Island density in two-dimensional growth: scaling with flux and temperature for critical size i

What I want

The density N of stable islands on a terrace at coverage θ, for a flux F, an adatom diffusion coefficient D and a critical size i. The result I derive is

N ∝ θ^(1/(i+2)) (F/D)^(i/(i+2)) exp[E_i/((i+2)kT)].

I also keep the prefactor, because the numerical case at the end needs it.

Conventions

All densities are numbers per adsorption site, so they are dimensionless. One monolayer is one atom per site, and F is in monolayers per second. n_j is the density of clusters of j atoms, so n_1 is the adatom density. N counts all clusters with more than i atoms. The binding energy E_j ≥ 0 is the energy needed to split a j-cluster into j separate adatoms, so E_1 = 0. D is the diffusion coefficient divided by the area of one site, so its unit is 1/s.

Premises

P1. Condensation is complete: no atom desorbs.
P2. Adatoms are the one mobile species, and the terrace has no steps or defects that capture them.
P3. Clusters with more than i atoms lose no atoms. Clusters with at most i atoms are in equilibrium with the adatoms.
P4. θ ≪ 1. I count the whole surface as free terrace, let no islands merge, and neglect atoms that land directly on a cluster.
P5. Capture is described by constant numbers. An island captures adatoms at the rate σDn_1, and critical clusters turn into stable ones at the rate σ_i D n_1 n_i per site. For i = 1, the factors for pair counting and for the motion of both partners are contained in σ_1.
P6. After a short initial stage, the arriving atoms are balanced by capture at stable islands. I check this against the solution in step 5.

Step 1. Density of critical clusters (Walton relation)

Take N_s sites carrying M_j = n_j N_s clusters of size j, for j = 1 to i. A j-cluster has C_j configurations per site, all with energy −E_j relative to separate adatoms, and C_1 = 1. I take the vibrational factor per atom to be the same in a cluster and in an adatom, so it cancels.

In the dilute limit the clusters do not exclude one another, and the number of arrangements for size j is

W_j = (C_j N_s)^(M_j) / M_j!

With Stirling's formula for large M_j,

ln W_j = M_j ln(C_j N_s) − M_j ln M_j + M_j = N_s n_j [1 − ln(n_j/C_j)].

The free energy per site is therefore

φ = Σ_j { −E_j n_j + kT n_j [ln(n_j/C_j) − 1] }.

Equilibrium minimises φ at fixed Σ_j j n_j. With a Lagrange multiplier μ for this constraint,

−E_j + kT ln(n_j/C_j) = jμ,

so n_j = C_j exp[(jμ + E_j)/kT]. For j = 1 this gives n_1 = exp(μ/kT). I eliminate μ and set j = i:

n_i = C_i n_1^i exp(E_i/kT).   (1)

The sign is as it should be: stronger binding gives more critical clusters at the same adatom density. For i = 1, equation (1) reduces to the identity n_1 = n_1.

Step 2. The two balances

Each nucleation event adds one stable island, and by P3 none disappears by decay. By P4 none disappears by merging. Hence

dN/dt = σ_i D n_1 n_i.   (2)

By P1 every arriving atom stays. It is stored in a subcritical cluster (adatoms included), captured by an existing island, or built into a new island. A new island takes i + 1 atoms, so

F = d/dt (Σ_{j≤i} j n_j) + σ D n_1 N + (i+1) σ_i D n_1 n_i.   (3)

P6 keeps the middle term on the right:

F = σ D n_1 N, so n_1 = F/(σ D N).   (4)

More islands mean fewer adatoms. This is the feedback that slows further nucleation.

Step 3. One equation for N

The flux is constant, so θ = Ft and dN/dθ = (1/F) dN/dt. I put (1) into (2):

dN/dθ = σ_i C_i (D/F) n_1^(i+1) exp(E_i/kT).

Then I put in (4). The factor n_1^(i+1) brings (F/D)^(i+1), and one power cancels against D/F:

dN/dθ = K / N^(i+1), with K = (σ_i C_i / σ^(i+1)) (F/D)^i exp(E_i/kT).   (5)

At fixed flux and temperature K does not depend on θ or N.

Step 4. Integration

I separate the variables and integrate from the coverage θ_0 at which balance (4) sets in, where the density is N_0:

N^(i+2) − N_0^(i+2) = (i+2) K (θ − θ_0).

The right-hand side grows with θ while N_0 stays fixed, so the memory of the initial stage fades. For θ ≫ θ_0 and N^(i+2) ≫ N_0^(i+2) I drop both initial values:

N = [ (i+2) (σ_i C_i / σ^(i+1)) θ (F/D)^i exp(E_i/kT) ]^(1/(i+2)).   (6)

Taking the root of each factor gives

N = A θ^(1/(i+2)) (F/D)^(i/(i+2)) exp[E_i/((i+2)kT)],

A = [ (i+2) σ_i C_i / σ^(i+1) ]^(1/(i+2)).

This is the scaling law I wanted, with its prefactor.

Step 5. Is the balance consistent with the solution?

I now use (6) to evaluate the two terms of (3) that P6 dropped, each as a share of F.

Nucleation: the term is (i+1) dN/dt, and its share is (i+1) dN/dθ. Since N ∝ θ^(1/(i+2)),

share of nucleation = [(i+1)/(i+2)] N/θ.   (7)

The ratio θ/N is the mean number of atoms per island when the atoms in subcritical clusters are few. The share is then below the inverse of the mean island size.

Storage: from (4), n_1 ∝ 1/N ∝ θ^(−1/(i+2)), and from the equilibrium relation n_j ∝ n_1^j at fixed temperature. Therefore

share of storage = d/dθ (Σ_{j≤i} j n_j) = −Σ_{j≤i} j² n_j / [(i+2)θ].   (8)

It is negative because the adatom density falls as islands accumulate. P6 is consistent at coverage θ if the magnitudes of (7) and (8) are both small compared with 1. These shares test the flux balance; they are not error bars on N.

Step 6. Reading the exponents

Flux at fixed θ and T: ∂ln N/∂ln F = i/(i+2). This is 1/3 for i = 1, 1/2 for i = 2 and 3/5 for i = 3. It tends to 1 for large i.

Flux at fixed deposition time t: now θ = Ft also changes, which adds 1/(i+2) to the exponent. Then N ∝ F^((i+1)/(i+2)). A flux series therefore has to state whether coverage or time was held fixed before i is read from its slope.

Temperature: I need D(T). Let the sites form a hexagonal lattice with spacing a and one site per cell. An adatom makes hops at the total rate

ν = ν_0 exp(−E_d/kT),

equally likely to each of its six neighbours, with E_d the diffusion barrier and ν_0 independent of temperature. The mean of cos² over the six directions is 1/2, so each hop adds a²/2 to the mean square displacement along x. Setting ν t a²/2 equal to 2 D_phys t gives D_phys = νa²/4. The site area is (√3/2)a², hence

D = D_phys / [(√3/2)a²] = ν_0 exp(−E_d/kT) / (2√3).   (9)

With (9) in (6), at fixed F and θ and with σ, σ_i and C_i constant,

∂ln N/∂(1/kT) = (i E_d + E_i)/(i+2).   (10)

Both energies raise N on cooling. The barrier acts through slower adatoms, and the binding energy acts through more critical clusters. For i > 1 the slope gives the sum iE_d + E_i, so it does not separate the two energies. For i = 1 the slope is E_d/3.

Step 7. Numerical illustration: a model for Ag on Pt(111), i = 1

The setting is the range from 60 to 110 K, with the dimer as the smallest stable island. I treat Ag adatoms on a Pt(111) terrace as the hexagonal one-site model of step 6. The barrier E_d = 0.16 eV, the frequency ν_0 = 10¹³ 1/s and the capture numbers σ = 6 and σ_1 = 3 are assumed. The densities below are therefore the model's, not measured values of Ag on Pt(111). The growth conditions are F = 0.001 monolayers per second and θ = 0.1.

For i = 1, C_1 = 1 and E_1 = 0, so (6) and (7) become

N = [3 σ_1 θ F/(σ² D)]^(1/3), share of nucleation q = 2N/(3θ).

Before evaluating N, I ask where the balance is consistent. I require q ≤ q_m with q_m = 0.1. Setting N = 3q_mθ/2 in the expression for N and solving for D gives the smallest admissible value:

D_m = 8 σ_1 F/(9 σ² q_m³ θ²) = 7.41 1/s.

Inverting (9) gives the corresponding temperature:

T_m = E_d / {k ln[ν_0/(2√3 D_m)]} = 69.6 K.

D rises with temperature, so q lies below q_m above T_m. The lower end of the range fails this test for the assumed parameters, and I do not use (6) there. At 60 K the formula would give q = 0.41, which contradicts the balance from which it was derived.

I evaluate three temperatures above T_m:

T = 80 K: D = 240 1/s, N = 0.00470 per site, θ/N = 21.3 atoms per island, q = 0.031.

T = 95 K: D = 9380 1/s, N = 0.00139 per site, θ/N = 72.1 atoms per island, q = 0.0092.

T = 110 K: D = 1.35 × 10⁵ 1/s, N = 5.70 × 10⁻⁴ per site, θ/N = 175 atoms per island, q = 0.0038.

The storage share has magnitude n_1/(3θ). At 80 K, equation (4) gives n_1 = 1.47 × 10⁻⁴ per site and a storage share of magnitude 4.9 × 10⁻⁴, below q. Since n_1/N ∝ D^(−1/3), it stays below q at the two higher temperatures.

As a check on the temperature law, I take the densities at 80 and 110 K and form the slope

k ln[N(80 K)/N(110 K)] / (1/80 K − 1/110 K) = 0.0533 eV.

Three times this slope returns the assumed barrier, as (10) requires for i = 1.

For the flux law, I raise F by a factor of 10 at 80 K and the same coverage. The density becomes 0.0101 per site, larger by a factor of 2.15, which is the cube root of the flux ratio. The nucleation share is then 0.068, still below q_m.

Step 7 is illustrated by the island density N from (6) against temperature for F = 0.001 and 0.01 monolayers per second, with θ = 0.1 and the assumed E_d, ν_0, σ and σ_1 held fixed. N falls on warming, and the higher flux raises it by the same factor at every temperature. Above the horizontal line q exceeds q_m = 0.1 and the curves only continue the formula; the higher flux crosses this line at a higher temperature than T_m = 69.6 K, the limit for the lower flux.

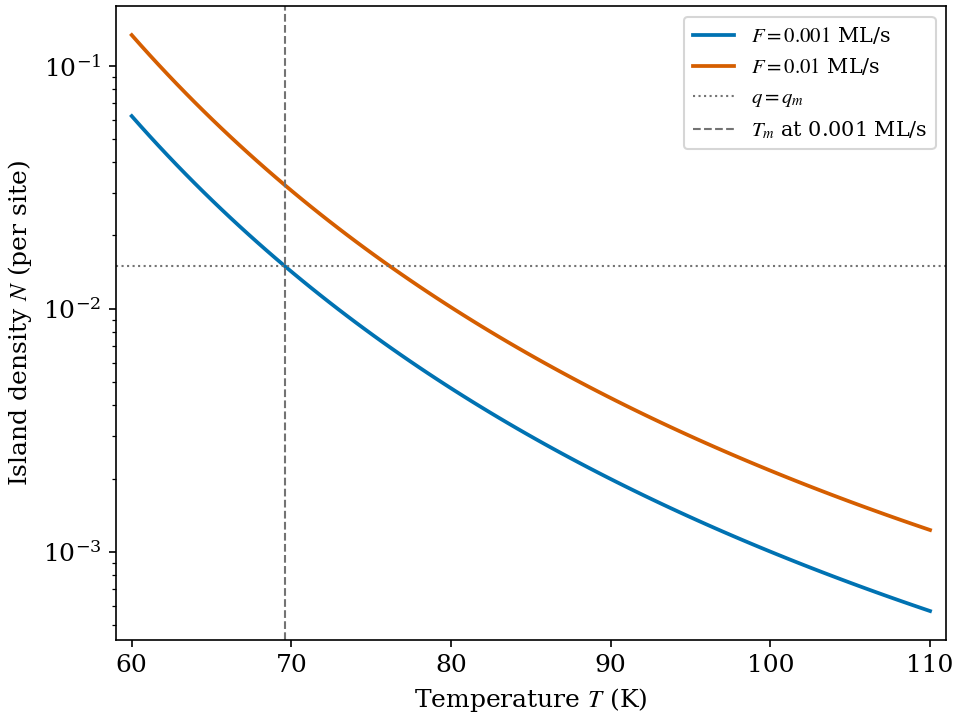

